INTERFACE STEP FROM A POLAR TWO-ELECTRON BOND: COMMENTS IN THE MARGIN

The result
A metal orbital m and a selenium orbital s face each other across the interface between a metal and Se-terminated Si(001). Their energies differ by 2V₃, their coupling is V₂, and two electrons fill the bonding combination. With N such bonds per area and a separation d along the interface normal,

α = V₃/√(V₂² + V₃²),  Δ = e²Ndα/ε.

Δ is the rise of an electron's potential energy on going from the metal side of the bond layer to the silicon side.

Comment 1. Signs and units
The normal coordinate z points from the metal into the silicon. The metal orbital is centred at z = 0 and the Se orbital at z = d. The elementary charge e is positive, so an electron has charge −e. V₃ is half of the metal level minus the Se level, hence V₃ > 0 means that the Se level is the lower one. V₂ is positive, and the coupling matrix element is −V₂. Units are SI: ε = εᵣε₀ is the full permittivity of the bond region, with εᵣ its relative value.

Comment 2. Which electrons are counted
The model has each interface Se atom bonded to one Si atom and to one metal orbital. Of the six Se valence electrons, one enters the Si–Se bond, four fill two lone pairs and one enters the bond to the metal. The metal orbital supplies the second electron of that bond. Without these two electrons each site therefore has charge +e, and with one electron on each site the layer carries no dipole. Δ is measured from that state. The dipoles of the Si–Se bonds form a separate layer, whose step adds to Δ because the electrostatics is linear.

Comment 3. Why a plane average is enough
The bonds repeat periodically along the interface, and ε is taken as uniform. Averaging Poisson's equation over one lateral cell removes the lateral second derivatives, since each integrates to a difference of equal boundary values. What remains is

ε d²φ/dz² = −ρ(z),

where φ and ρ are the averaged potential and charge density. A sideways offset between the two ends of a bond leaves ρ(z) unchanged. So d is the normal component of the bond vector: a bond of length b tilted by θ from the normal has d = b cos θ.

FIRST DERIVATION: AMPLITUDES, CHARGES, POISSON'S EQUATION

Step 1. The bonding state
Put the zero of energy midway between the two levels. In the orthonormal basis (m, s) the one-electron Hamiltonian has the rows

(V₃, −V₂) and (−V₂, −V₃).

Its eigenvalues satisfy E² = V₂² + V₃². Write R = √(V₂² + V₃²), so that the bonding energy is −R. The first row of the eigenvalue equation reads

V₃cₘ − V₂cₛ = −Rcₘ,  hence cₘ/cₛ = V₂/(R + V₃).

Square this and use V₂² = (R − V₃)(R + V₃):

cₘ²/cₛ² = (R − V₃)/(R + V₃).

With cₘ² + cₛ² = 1 the two weights are

cₛ² = (1 + α)/2,  cₘ² = (1 − α)/2,  α = V₃/R.

Step 2. The charges
Two electrons of opposite spin occupy this state. The Se orbital holds 2cₛ² = 1 + α electrons and the metal orbital holds 1 − α. Adding the charge +e of each site gives

qₛ = e − e(1 + α) = −eα,  qₘ = e − e(1 − α) = +eα.

The factor 2 from the two electrons cancels the 1/2 in the weights. The charge moved per bond is thus eα, not eα/2 and not 2eα.

Step 3. The step
The averaged charge consists of a sheet +eNα at z = 0 and a sheet −eNα at z = d. The layer is neutral and its own field vanishes outside. Gauss's law gives the field between the sheets,

𝓔 = eNα/ε, directed along +z.

Integrating dφ/dz = −𝓔 from 0 to d gives

φ(silicon side) − φ(metal side) = −eNdα/ε.

Multiplication by the electron charge −e yields Δ = +e²Ndα/ε. This completes the first derivation.

Comment 4. Orbitals are not sheets
Let the charge be spread along z and let Q(z) be the charge per area to the left of z. The field is Q/ε. Since Q vanishes on both far sides, integration by parts gives

φ(silicon side) − φ(metal side) = −(1/ε)∫Q dz = (1/ε)∫zρ dz.

The step thus depends on the first moment of ρ. Orbitals of finite width give the same step as sheets if their charge centroids lie at 0 and d and the cross term cₘcₛ⟨m|z|s⟩ vanishes. The positive charge of each site is centred on the same plane as its orbital.

SECOND DERIVATION: THE ENERGY OF A PROBE CHARGE

This route finds the potential difference as the work done on a small probe charge. It uses the bonding energy and the positive charge of each site.

Step 1. The probe
Place a sheet of charge density +σ just outside the bond layer on the metal side and a sheet −σ just outside it on the silicon side, both in the medium of permittivity ε. Their field is F = σ/ε along +z between them and zero elsewhere. Let G(σ) be the energy per area of the layer with the probe. Raising σ by dσ means carrying the charge dσ per area from the silicon side to the metal side, which takes the work

dG = [φ(metal side) − φ(silicon side)] dσ.

At σ = 0 the bracket is the potential difference of the undisturbed layer. The probe's own field energy is proportional to σ² and has no slope there.

Step 2. What the probe does to one bond
Take the probe potential as zero midway between the two sites. It is +Fd/2 at the metal site and −Fd/2 at the Se site. An electron's energy therefore falls by eFd/2 on the metal orbital and rises by eFd/2 on the Se orbital, so

V₃ → V₃ − eFd/2.

The energies of the two positive site charges are +eFd/2 and −eFd/2, and they cancel. The part of the energy that contains F is then twice the bonding eigenvalue:

W(F) = −2√(V₂² + (V₃ − eFd/2)²).

Step 3. Why V₃ may be held fixed
The bonds also act on each other, and this action changes with F. In mean-field theory G is stationary against normalised changes of the occupied orbital. Its first derivative in σ therefore comes from the terms that contain σ explicitly, at fixed orbital. Those are the energies of the electrons and site charges in the probe field. The occupied orbital is the lowest eigenvector of the Hamiltonian with the actual V₃. By the Hellmann–Feynman theorem the explicit derivative equals that of W with this V₃ held fixed.

Step 4. The derivative
Differentiate W at F = 0:

dW/dF = −2 · (V₃/R) · (−ed/2) = edα.

With N bonds per area and dF/dσ = 1/ε,

φ(metal side) − φ(silicon side) = Nedα/ε.

An electron's potential energy is −eφ, so it is higher on the silicon side by Δ = e²Ndα/ε. This completes the second derivation.

COMMENTS ON THE USE OF THE RESULT

Comment 5. Limits and sign
For V₃ = 0 the electrons are shared equally and the step vanishes. Changing the sign of V₃ changes the sign of Δ. For V₃/V₂ → ∞, α tends to 1 and one electron per bond has moved to Se. Since |α| < 1 at nonzero V₂, the magnitude of Δ stays below e²Nd/ε.

Comment 6. Numbers for a model interface
Take the assumed values V₂ = 2 eV, V₃ = 0.5 eV, N = 5 × 10¹⁴ cm⁻², d = 0.15 nm and εᵣ = 6. The polarity is α = 0.243, and the scale e²Nd/ε is 2.26 eV. Their product is Δ = 0.549 eV.

The step raises both silicon band edges relative to the metal Fermi level. It adds Δ to the electron barrier and takes Δ from the hole barrier. Let the electron barrier without this step be an assumed 0.2 eV. It becomes 0.749 eV. The two barriers at one interface add up to the band gap, for which the compiled value is 1.12 eV at 300 K (Wing 2021). The hole barrier is then 0.371 eV. Both barriers belong to the model.

Comment 7. Which V₃ enters
The step itself shifts the levels. Let 2V₃⁰ be their separation before the field of the bond layer acts. The layer raises the Se level by Δ relative to the metal level, so

V₃ = V₃⁰ − Δ/2,  Δ = (e²Nd/ε) · V₃/√(V₂² + V₃²).

These two equations are solved together. The energy confirms the factor 1/2. Let a trial bond hold 1 + s electrons on Se and 1 − s on the metal orbital. The site terms give −2V₃⁰s. The coupling gives −4V₂cₘcₛ = −2V₂√(1 − s²). The field energy between the sheets is e²N²s²d/(2ε) per area, and division by N gives the share of one bond. The sum is

g(s) = −2V₃⁰s − 2V₂√(1 − s²) + e²Nds²/(2ε).

Setting dg/ds = 0 gives

s/√(1 − s²) = (V₃⁰ − e²Nds/(2ε))/V₂.

The right side is V₃/V₂, hence s = V₃/√(V₂² + V₃²) = α. The second derivative of g is 2V₂/(1 − s²)^(3/2) + e²Nd/ε. It is positive, so this solution is the one minimum.

If the 0.5 eV of Comment 6 is read as V₃⁰ instead of V₃, the solution is α = 0.158 and Δ = 0.358 eV. That is less than the 0.549 eV found with the same number used as V₃.

Solving the two equations for V₃ and Δ together gives the lower curve in the figure, while the upper curve uses the same half separation directly as V₃. Both are drawn for V₂ = 2 eV, N = 5 × 10¹⁴ cm⁻², d = 0.15 nm and εᵣ = 6. The gap between them is widest at intermediate separations and narrows again as both curves approach the bound e²Nd/ε.

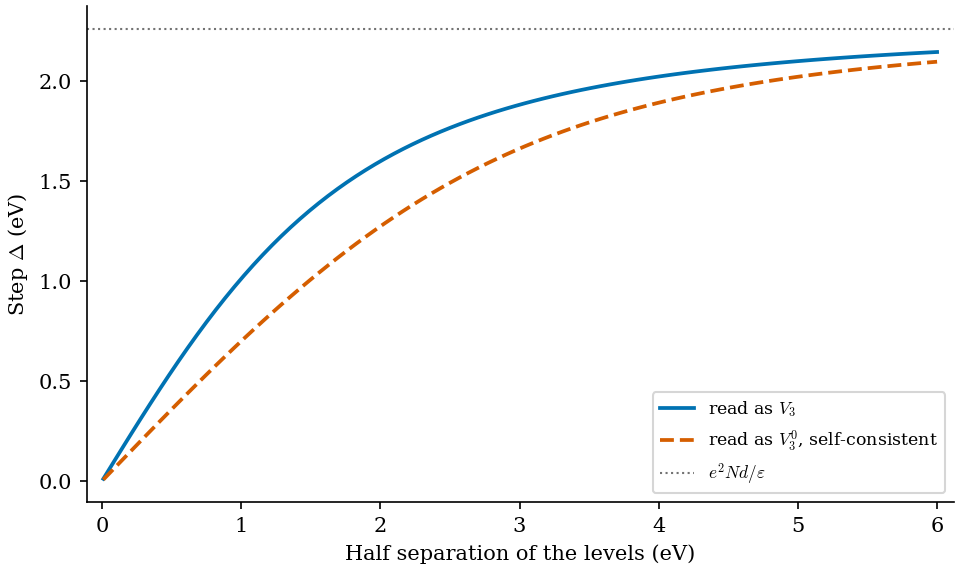

Comment 8. From the step to Fermi-level pinning
Compare metals that share V₂, N, d and ε. Let the metal orbital keep its distance from the Fermi level, and let the Se level keep its place relative to the silicon bands. Raising the work function Φ by δΦ lowers the metal level by δΦ, so 2V₃⁰ falls by δΦ. The electron barrier is Φ + Δ plus terms that do not depend on the metal.

Let x = (e²Nd/2ε) dα/dV₃. From V₃ = V₃⁰ − Δ/2,

δΔ = x(−δΦ − δΔ),  hence δΔ = −xδΦ/(1 + x).

The barrier changes by δΦ + δΔ. With dα/dV₃ = V₂²/R³ its slope against the work function is

S = 1/(1 + x),  x = e²NdV₂²/[2ε(V₂² + V₃²)^(3/2)].

Since x > 0, S lies between 0 and 1: the bond layer offsets part of each change of work function. For the self-consistent case of Comment 7 the model gives S = 0.648.

Comment 9. When Se brings both electrons
The formula for Δ rests on the count in Comment 2. Suppose instead that Se bridges two Si atoms. Two of its six valence electrons enter the Si–Se bonds and four fill lone pairs. Let one lone pair bind to an empty metal orbital. Without the pair, the Se site has charge +2e and the metal site has none. The pair state is the same function of V₂ and V₃, so the site charges become

qₛ = 2e − e(1 + α) = e(1 − α),  qₘ = −e(1 − α).

The step is then

Δ(lone pair) = −e²Nd(1 − α)/ε.

It has the opposite sign to the step of a bond with one electron from each side and V₃ > 0. At equal α, N, d and ε the two counts differ by e²Nd/ε, which is 2.26 eV for the values of Comment 6. A polarity therefore fixes a dipole once the neutral electron count is stated.

Comment 10. If the permittivity varies across the bond
Let ε depend on z. The displacement between the sheets is eNα at every z, and the field is eNα/ε(z). The step becomes

Δ = e²Nα ∫dz/ε(z), taken from 0 to d.

The permittivity to use in the original formula is thus the harmonic mean over the bond. Two equal halves with permittivities ε₁ and ε₂ give ε = 2ε₁ε₂/(ε₁ + ε₂).

WHAT EACH ROUTE ASSUMES

Both routes
The bond has two orthonormal orbitals and two electrons of opposite spin in one mean-field orbital. Each site supplies one electron. The position operator z is diagonal in the two orbitals, with values 0 and d. The bonds are alike and laterally periodic, and the levels follow the plane-averaged potential. The medium responds linearly with the uniform permittivity ε. V₃ is the half separation in the field that is actually present.

The first route
It takes the populations as charges located at the two sites and uses the neutrality of the layer to set the outside field to zero. It uses the bonding eigenvector at one value of V₃. It needs no knowledge of how the energy changes with field, and no stationarity of the energy.

The second route
It takes the energy as a differentiable function of a weak probe field. The field shifts the two site energies and leaves V₂ and d unchanged. The mean-field energy must be stationary in the occupied orbital, so that the response of the other bonds drops out at first order. The route needs no division of the electron density between sites, because the derivative of the energy supplies the dipole.